\section*{Question}

Two power transistors, A and B, are mounted on a copper cold plate. A water--glycol coolant flows steadily through the plate and enters at the uniform temperature $T_{\mathrm{in}}$. Long adiabatic ducts lead to and from the plate, and all other outer surfaces are adiabatic. Material properties do not depend on temperature, and the flow is incompressible.

Let $\theta=T-T_{\mathrm{in}}$ be the temperature rise. Transistor A releases its power $P_A$ with the density $P_A\,a(\mathbf r)$, and transistor B releases $P_B$ with the density $P_B\,b(\mathbf r)$, where $\int a\,dV=\int b\,dV=1$. The rise ``at A'' is the mean of $\theta$ with weight $a$, and the rise ``at B'' is the mean with weight $b$. The coefficient $R_{BA}$ is the rise at B per watt released at A, with the other transistor off. The first index names the place of reading, the second the place of heating. A superscript $+$ marks the original velocity field $\mathbf u(\mathbf r)$, and $-$ marks the exactly reversed field $-\mathbf u(\mathbf r)$. The claim is
\begin{equation}
R_{BA}^{+}=R_{AB}^{-}. \label{claim}
\end{equation}

\begin{enumerate}
\item[(a)] Derive \eqref{claim} from the differential heat balance.
\item[(b)] Derive \eqref{claim} from heat balances on finite cells, without a differential equation.
\item[(c)] Apply the result to a plate model with four cells.
\item[(d)] State what each derivation assumes.
\end{enumerate}

\section*{(a) First derivation: a divergence identity (10 marks)}

\textbf{The two heat balances.} Let $s$ be the heat capacity of the coolant per volume, a constant, and let $k(\mathbf r)$ be the thermal conductivity, which may differ from one material to the next. In the solids $\mathbf u=0$. The heat flux is $s\mathbf u\theta-k\nabla\theta$. With A heated in the original flow, the steady balance is
\begin{equation}
\nabla\cdot\left(s\mathbf u\,\theta-k\nabla\theta\right)=P_A\,a. \label{fwd}
\end{equation}
Let $\psi$ be the rise with B heated in the reversed flow. Then
\begin{equation}
\nabla\cdot\left(-s\mathbf u\,\psi-k\nabla\psi\right)=P_B\,b. \label{rev}
\end{equation}

\textbf{Combining them.} Multiply \eqref{fwd} by $\psi$ and \eqref{rev} by $\theta$, and subtract. Since $\nabla\cdot\mathbf u=0$, the flow terms combine to
\begin{equation}
s\psi\,\mathbf u\cdot\nabla\theta+s\theta\,\mathbf u\cdot\nabla\psi=\nabla\cdot\left(s\mathbf u\,\theta\psi\right).
\end{equation}
The conduction terms combine to
\begin{equation}
\theta\,\nabla\cdot(k\nabla\psi)-\psi\,\nabla\cdot(k\nabla\theta)=\nabla\cdot\left(k\theta\nabla\psi-k\psi\nabla\theta\right),
\end{equation}
because the two products $k\nabla\theta\cdot\nabla\psi$ cancel. Hence
\begin{equation}
\nabla\cdot\mathbf J=P_A\,a\,\psi-P_B\,b\,\theta,\qquad
\mathbf J=s\mathbf u\,\theta\psi+k\theta\nabla\psi-k\psi\nabla\theta. \label{J}
\end{equation}

Integrate \eqref{J} over each material region, with the ducts cut at distant cross-sections, and add the results. The right side becomes $P_A\langle\psi\rangle_A-P_B\langle\theta\rangle_B$, where the brackets are the weighted means defined above. The left side is a sum of surface integrals of $\mathbf J\cdot\mathbf n$, with $\mathbf n$ the outward normal. Three kinds of surface occur.

\textbf{Outer walls.} There $\mathbf u\cdot\mathbf n=0$, and both normal gradients vanish because the walls are adiabatic. So $\mathbf J\cdot\mathbf n=0$.

\textbf{Internal interfaces.} Let the normal point from side 1 to side 2, and let the contact have the resistance $r\ge 0$ per unit area. No coolant crosses the interface. The fluxes $q=-k\,\partial_n\theta$ and $q^{*}=-k\,\partial_n\psi$ are the same on both sides, and $\theta_1-\theta_2=rq$, $\psi_1-\psi_2=rq^{*}$. The two sides together contribute
\begin{equation}
(\psi_1-\psi_2)\,q-(\theta_1-\theta_2)\,q^{*}=rq^{*}q-rqq^{*}=0.
\end{equation}
This covers the mounting layers under the transistors. With $r=0$ it also covers the wetted walls.

\textbf{Duct ends.} Long ducts are taken to mean the following: far upstream the rise and its gradient tend to zero, and far downstream the rise stays bounded and its gradient tends to zero. At the original inlet $\theta$ and $\nabla\theta$ tend to zero, while $\psi$ is bounded and $\nabla\psi$ tends to zero, because this end is the outlet of the reversed flow. Each term of $\mathbf J$ then tends to zero. At the original outlet the roles of $\theta$ and $\psi$ are exchanged, and each term again tends to zero.

\textbf{Result.} All surface integrals vanish in the limit of long ducts, so $P_A\langle\psi\rangle_A=P_B\langle\theta\rangle_B$. Division by $P_AP_B$ gives
\begin{equation}
\frac{\langle\theta\rangle_B}{P_A}=\frac{\langle\psi\rangle_A}{P_B},
\end{equation}
which is \eqref{claim}.

\section*{(b) Second derivation: reversing the walks of heat (10 marks)}

\textbf{Cell balances.} Divide transistors, plate and coolant into $N$ cells with rises $\theta_i$. Let $g_{ij}=g_{ji}\ge 0$ be the thermal conductance between cells $i$ and $j$, and let $f_{ij}\ge 0$ be the volume of coolant that passes per unit time from cell $j$ to cell $i$. Coolant leaves a cell at the temperature of that cell. Cell $i$ also receives the volume rate $e_i$ from the inlet, at zero rise, and delivers $o_i$ to the outlet. The end faces of the ducts pass carried heat and no conducted heat. Incompressibility requires
\begin{equation}
\sum_j f_{ij}+e_i=\sum_j f_{ji}+o_i. \label{vol}
\end{equation}
Define, for $i\ne j$,
\begin{equation}
W_{ij}=g_{ij}+s f_{ij},\qquad D_i=\sum_j\left(g_{ij}+s f_{ji}\right)+s\,o_i. \label{WD}
\end{equation}
Here $W_{ij}$ is the heat rate sent to $i$ per kelvin of rise in $j$, and $D_i$ is the total heat rate sent out by $i$ per kelvin of its own rise. With power $P_i$ released in cell $i$, the steady balance is
\begin{equation}
D_i\theta_i=\sum_j W_{ij}\theta_j+P_i. \label{cell}
\end{equation}

\textbf{Sum over walks.} Let the power $P$ be released in one cell, A. Divide \eqref{cell} by $D_i$ and insert the equation repeatedly into its own right side. The rise in cell B becomes a sum over all walks $i_0,i_1,\dots,i_n$ with $i_0=A$ and $i_n=B$:
\begin{equation}
\frac{\theta_B}{P}=\sum_{\text{walks }A\to B}
\frac{W_{i_n i_{n-1}}\cdots W_{i_2 i_1}W_{i_1 i_0}}{D_{i_0}D_{i_1}\cdots D_{i_n}}. \label{walk}
\end{equation}

\textbf{Convergence.} The ratio $W_{ij}/D_j$ is the fraction of the heat leaving $j$ that goes to $i$. Summed over $i$, these fractions give $1-s\,o_j/D_j\le 1$. Let every cell be linked by some chain of nonzero $W$ to a cell with $o_j>0$. Such a chain needs at most $N-1$ steps, and one more step lets heat leave. So after $N$ steps the fraction of heat still inside is at most some $\lambda<1$, whatever the starting cell. The terms of \eqref{walk} are therefore bounded by a convergent geometric series, and the remainder of the repeated insertion tends to zero.

\textbf{Reversal.} Reversing the flow replaces $f_{ij}$ by $f_{ji}$ and exchanges $e_i$ with $o_i$. From \eqref{WD},
\begin{equation}
W_{ij}^{-}=g_{ij}+s f_{ji}=W_{ji}^{+}. \label{Wrev}
\end{equation}
The total outgoing rate becomes
\begin{equation}
D_i^{-}=\sum_j\left(g_{ij}+s f_{ij}\right)+s\,e_i=D_i^{+}, \label{Drev}
\end{equation}
where the last step is the volume balance \eqref{vol}. The matrix of the fractions' powers is transposed up to the order of its factors, so the remainder tends to zero in the reversed flow as well.

\textbf{Matching the walks.} Take any walk from A to B in the original flow and run it backwards from B to A in the reversed flow. By \eqref{Wrev} each step keeps its factor $W$, and by \eqref{Drev} each visited cell keeps its factor $D$. The two walks have equal weights. Running backwards pairs the walks from A to B one to one with the walks from B to A, so the two sums are equal:
\begin{equation}
R_{BA}^{+}=R_{AB}^{-}.
\end{equation}
For transistors that fill several cells, let the fractions $a_j$ and $b_i$ of the power be released in cells $j$ and $i$. By linearity,
\begin{equation}
R_{BA}^{+}=\sum_{i,j}b_i\,R_{ij}^{+}\,a_j=\sum_{i,j}a_j\,R_{ji}^{-}\,b_i=R_{AB}^{-}.
\end{equation}
The equality holds for every division into cells. If the cell rises tend to the continuous temperature field as the cells shrink, it holds for that field too.

\section*{(c) Application to a four-cell plate model (5 marks)}

\textbf{Model.} One plate cell lies under each transistor, and the transistor rises are read in these cells. The plate cells are joined by the assumed conductance $G_p=5$\,W/K. Plate cell A is joined to coolant cell 1 by the assumed $G_A=40$\,W/K, and plate cell B to coolant cell 2 by the assumed $G_B=25$\,W/K. The coolant has the assumed heat capacity $s=3.5$\,J/(cm$^3$\,K) and the given flow rate 20\,cm$^3$/s, so its heat-capacity rate is $C=70$\,W/K. The original flow passes cell 1 and then cell 2. Since $G_A\ne G_B$, exchanging the labels A and B does not map the model onto itself.

\textbf{Solution.} Let $\varphi_1,\varphi_2$ be the coolant rises. In the original flow the coolant balances are
\begin{equation}
(C+G_A)\varphi_1=G_A\theta_A,\qquad (C+G_B)\varphi_2=C\varphi_1+G_B\theta_B.
\end{equation}
Define
\begin{equation}
h_A=\frac{CG_A}{C+G_A},\qquad h_B=\frac{CG_B}{C+G_B},\qquad m=\frac{h_Ah_B}{C}.
\end{equation}
Eliminating $\varphi_1$ and $\varphi_2$ from the plate balances leaves
\begin{equation}
\begin{aligned}
(G_p+h_A)\,\theta_A-G_p\,\theta_B&=P_A,\\
-(G_p+m)\,\theta_A+(G_p+h_B)\,\theta_B&=P_B.
\end{aligned}
\end{equation}
The determinant is $\Delta=G_p(h_A+h_B-m)+h_Ah_B$, and the solution gives
\begin{equation}
R_{BA}^{+}=\frac{G_p+m}{\Delta},\qquad R_{AB}^{+}=\frac{G_p}{\Delta}. \label{coef}
\end{equation}
In the reversed flow, cell 2 is fed from the inlet and cell 1 from cell 2. The same elimination moves $m$ to the other off-diagonal place and leaves $\Delta$ unchanged, so
\begin{equation}
R_{AB}^{-}=\frac{G_p+m}{\Delta}=R_{BA}^{+},\qquad R_{BA}^{-}=\frac{G_p}{\Delta}=R_{AB}^{+}.
\end{equation}

\textbf{Numbers.} With the given powers $P_A=200$\,W and $P_B=150$\,W, applied one at a time, the model gives:

\begin{center}
\begin{tabular}{lllll}
Flow & Heated & Read & Coefficient (K/W) & Rise (K)\\ \hline
original & A & B & 0.01787 & 3.57\\
reversed & B & A & 0.01787 & 2.68\\
original & B & A & 0.00764 & 1.15
\end{tabular}
\end{center}

The first two coefficients agree, as \eqref{claim} demands. The third differs: exchanging heater and sensor without reversing the flow changes the coefficient by $m/\Delta$, the part due to heat that the coolant carries from A to B.

How does the flow rate affect the error made by exchanging heater and sensor without reversing the flow? The plot shows both coefficients of the model against the flow rate, with $G_p=5$\,W/K, $G_A=40$\,W/K, $G_B=25$\,W/K and $s=3.5$\,J/(cm$^3$\,K) held fixed. Both fall as the flow rate rises; they are clearly separated at the given flow rate and nearly merge at the highest rates shown.

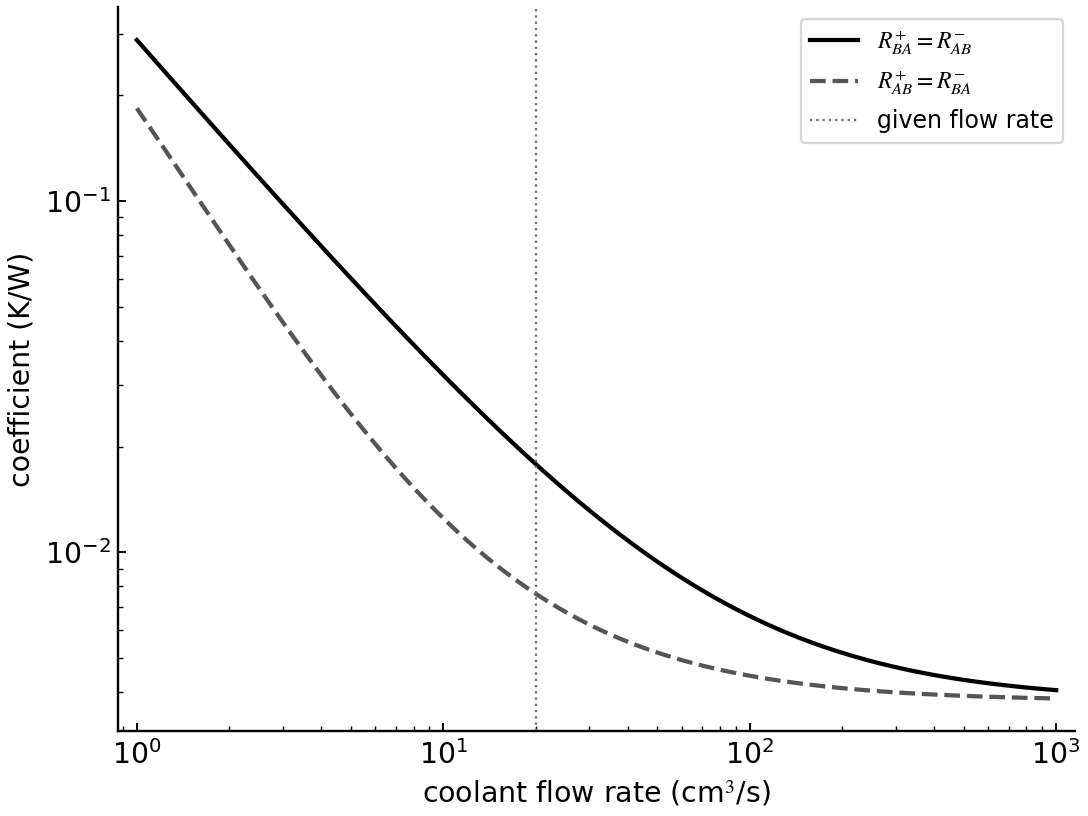

\section*{(d) What each derivation assumes (5 marks)}

\textbf{Both derivations.}
\begin{itemize}
\item The heat balance is linear: $s$, $k$ and the contact resistances do not depend on temperature.
\item The velocity field is steady, has no divergence, and is not altered by the heating. Buoyancy and temperature-dependent viscosity are thereby excluded.
\item The transistors are the sole heat sources, so viscous heating is left out.
\item Each transistor is read with the same weight with which it releases heat.
\item The velocity is reversed at every point.
\end{itemize}
The last premise is a condition on the flow. For constant density $\rho$ and viscosity $\mu$, let $\mathbf u$ satisfy the steady Navier--Stokes equation with pressure $p$, and let $-\mathbf u$ satisfy it with pressure $p'$:
\begin{equation}
\rho(\mathbf u\cdot\nabla)\mathbf u=-\nabla p+\mu\nabla^2\mathbf u,\qquad
\rho(\mathbf u\cdot\nabla)\mathbf u=-\nabla p'-\mu\nabla^2\mathbf u.
\end{equation}
Adding the two gives
\begin{equation}
2\rho(\mathbf u\cdot\nabla)\mathbf u=-\nabla(p+p').
\end{equation}
So the pressure can drive the reversed field if and only if $(\mathbf u\cdot\nabla)\mathbf u$ is a gradient. Fully developed laminar flow in a straight duct meets this condition, because there $(\mathbf u\cdot\nabla)\mathbf u=0$.

\textbf{First derivation.} It assumes fields smooth enough for the divergence theorem in each material, and the stated limits at the duct ends. A duct with uniform speed $U$, cross-section $S$ and adiabatic walls shows why length matters. Put $C=sUS$ and $\ell=k/(sU)$, and let A and B be thin heated planes at $x_A<x_B$. Impose $\theta=0$ at the inlet $x=0$ and $d\theta/dx=0$ at the outlet $x=L$. With A heated, $\theta=N(e^{x/\ell}-1)$ before A and $\theta=\Theta$, a constant, behind it. Continuity and the jump in conducted heat at A require
\begin{equation}
N\left(e^{x_A/\ell}-1\right)=\Theta,\qquad CN e^{x_A/\ell}=P_A.
\end{equation}
With the mirrored conditions for the reversed flow, the coefficients are
\begin{equation}
R_{BA}^{+}=\frac{1-e^{-x_A/\ell}}{C},\qquad R_{AB}^{-}=\frac{1-e^{-(L-x_B)/\ell}}{C}.
\end{equation}
They differ if the two end lengths $x_A$ and $L-x_B$ differ, and both tend to $1/C$ when both lengths become large compared with $\ell$.

\textbf{Second derivation.} It assumes symmetric conductances, coolant that leaves each cell at the cell's temperature, a path to the outlet from every cell, and duct ends that pass no conducted heat. Under these premises the cell result needs no long ducts. The transfer to the continuous field adds one premise: the cell solutions converge to it as the cells shrink. The divergence identity of the first derivation is not used.